Three electrons, two with spin up and one with spin down, share an open chain of three sites. In this Hubbard model, an electron hops between neighbouring sites with amplitude $t$, and two electrons on the same site cost an energy $U$. The spin density $m_2$ is the mean number of up electrons minus that of down electrons on the central site. The black curve in panel (a) is its exact ground-state value. For strong repulsion it approaches the law

$$m_2\simeq-\frac13+\frac{2t^2}{U^2}.$$

Panel (c) shows the relative error of this law in yellow.

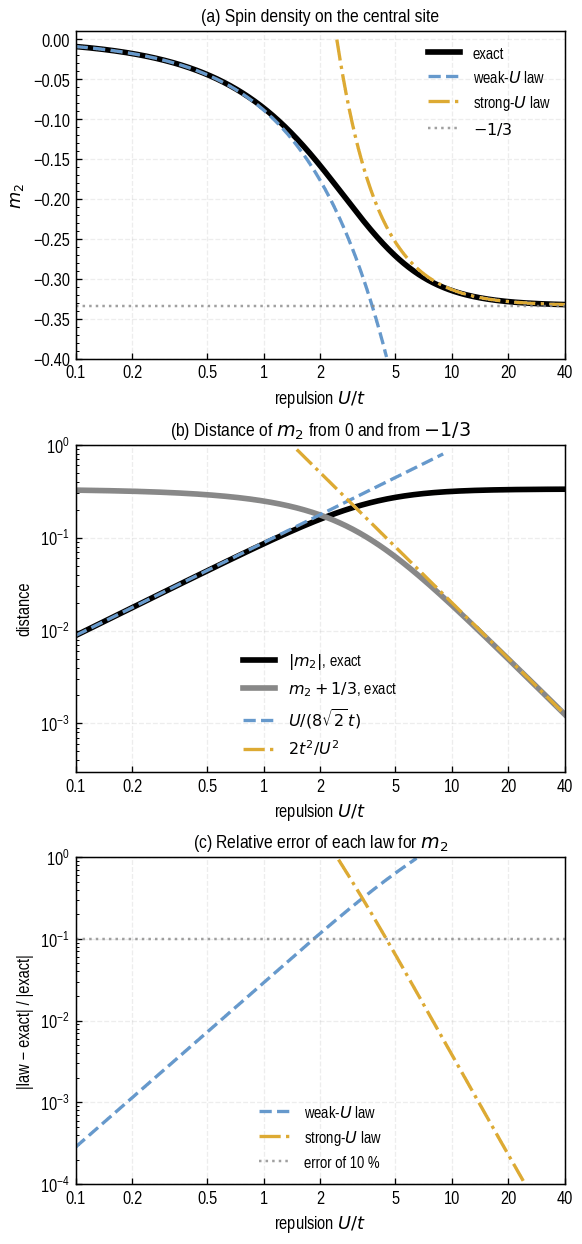

**Question.** A chain has $U=100\,t$, beyond the right edge of the plot. Roughly what relative error does the strong-$U$ law make there?

- **A.** $4\times10^{-4}$
- **B.** $4\times10^{-5}$
- **C.** $4\times10^{-6}$
- **D.** $4\times10^{-7}$

**Answer: D.** Follow the yellow line in panel (c) from $U/t=10$ to $20$. Doubling $U$ lowers the error by a factor of about $16=2^4$, so the error scales as $(t/U)^4$. Going from $U/t=10$ to $100$ therefore divides it by $10^4$. Apply that to your reading at $U/t=10$.

**Why the others fail**

- **A** needs an error proportional to $t/U$. The yellow line would then only halve between 10 and 20.
- **B** needs $(t/U)^2$. That is how the grey curve in panel (b) falls: it is the error left when $-\tfrac13$ is used alone. The law already contains this correction.
- **C** needs $(t/U)^3$, the next power in a general series. Here symmetry removes it. Reversing the sign of the central site's orbital turns $t$ into $-t$ but leaves every density unchanged. So $m_2$ contains only even powers of $t/U$, and the first term missing from the law is the fourth.